# How an oil jet's stagnation cooling responds to four changes

**Lecturer:** A polyalphaolefin oil jet strikes an isothermal inverter substrate perpendicularly. Predict how the stagnation coefficient $h$, wall heat flux divided by wall-to-jet temperature difference, responds when we separately double the jet speed $U$, halve the nozzle diameter $d$ at fixed volume flow, halve the kinematic viscosity $\nu$, or double the conductivity $k$.

Take steady, laminar, axisymmetric, incompressible flow with constant properties, without buoyancy or viscous heating. In the stagnation zone the radial velocity outside the viscous layer is $ar$ at radius $r$; assume $a=U/d$. With volumetric heat capacity $\rho c_p$, the diffusivity is $\kappa=k/\rho c_p$, and $\mathrm{Pr}=\nu/\kappa\gg1$.

**Student:** Faster or narrower jets should help. But thinner oil has a lower Prandtl number, so I expect $h$ to fall.

**Lecturer:** Reason from the wall. The viscous thickness scales as $\sqrt{\nu/a}$, so at small height $z$ the radial velocity scales as $arz\sqrt{a/\nu}$. Continuity gives a wallward velocity of order $a^{3/2}\nu^{-1/2}z^2$. The thermal layer ends at the height $\delta$ where this matches $\kappa/\delta$. Hence

$$h\sim k/\delta\propto k^{2/3}(\rho c_p)^{1/3}a^{1/2}\nu^{-1/6}.$$

Thinner oil brings cold liquid closer to the wall. All four changes raise $h$.

**Student:** Shouldn't doubling $k$ double $h$? And shouldn't the layer thicken with radius?

**Lecturer:** Higher conductivity also thickens the thermal layer, as $k^{1/3}$. For the radius, calculate. Put $\eta=z\sqrt{a/\nu}$, with radial velocity $u=arf'(\eta)$ and upward velocity $w=-2\sqrt{a\nu}\,f(\eta)$. These satisfy continuity, and radial momentum balance with pressure gradient $-\rho a^2r$ becomes

$$f'''+2ff''-f'^2+1=0,\qquad f(0)=f'(0)=0,\quad f'(\infty)=1.$$

Numerical shooting between the trial values 1.31 and 1.32 gives $s=f''(0)$ = 1.312. Since $w$ contains no $r$, a scaled temperature $\theta(\eta)$, 0 at the wall and 1 in the jet, solves the energy equation if $\theta''+2\,\mathrm{Pr}\,f\theta'=0$. Integrating,

$$h=k\sqrt{a/\nu}\;\theta'(0),\qquad \frac1{\theta'(0)}=\int_0^\infty\exp\left(-2\,\mathrm{Pr}\int_0^\eta f\,d\eta'\right)d\eta.$$

At high Pr the integrand decays within $\eta\sim\mathrm{Pr}^{-1/3}$, where $f\approx s\eta^2/2$. The integral becomes $\Gamma(4/3)\,[3/(s\,\mathrm{Pr})]^{1/3}$, so

$$h=Ck\sqrt{a/\nu}\;\mathrm{Pr}^{1/3},\qquad C=\frac{(s/3)^{1/3}}{\Gamma(4/3)}.$$

Thus $C$ = 0.850, and $h$ is independent of radius within the zone.

**Student:** How large are the gains?

**Lecturer:** Assume a model oil with $k$ = 0.14 W/(m K), $\nu$ = 10 mm²/s and $\rho c_p$ = 1.7 J/(cm³ K). Take $U$ = 4 m/s and $d$ = 1 mm. This model has Pr = 121 and $h$ = 1.18 W/(cm² K). Halving $d$ at fixed flow quadruples $U$, multiplying $a$ by 8.

The plot below shows the factor on $h$ at high Pr when each change is made separately by a factor $n$, with the other inputs held fixed except that the narrower nozzle keeps its volume flow. On logarithmic axes the four laws are straight lines, with slopes $3/2$ for diameter, $2/3$ for conductivity, $1/2$ for speed and only $1/6$ for viscosity. The marked line at $n=2$ gives our four cases.

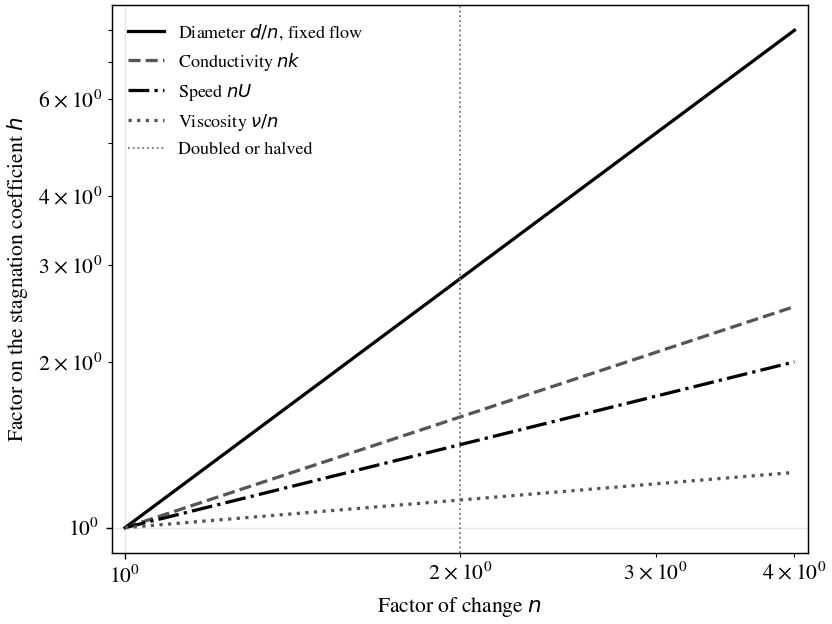

| Change | Factor on $h$ | New $h$, W/(cm² K) | Gain |
|---|---|---|---|
| Double $U$ | $2^{1/2}$ | 1.67 | 41.4% |
| Halve $d$, fixed flow | $8^{1/2}$ | 3.33 | 183% |
| Halve $\nu$ | $2^{1/6}$ | 1.32 | 12.2% |
| Double $k$ | $2^{2/3}$ | 1.87 | 58.7% |

**Student:** The viscosity gain is the smallest. Could finite Pr erase it?

**Lecturer:** The momentum equation gives $f'''(0)=-1$, so the next term of $f$ is $-\eta^3/6$. To first order it multiplies the integrand by $1+\mathrm{Pr}\,\eta^4/12$, lowering $h$ by the fraction

$$\varepsilon=\frac{\Gamma(5/3)}{12\,\Gamma(1/3)}\left(\frac3s\right)^{4/3}\mathrm{Pr}^{-1/3}.$$

That is 1.7% before thinning and 2.2% after. The gain survives, at 11.7%.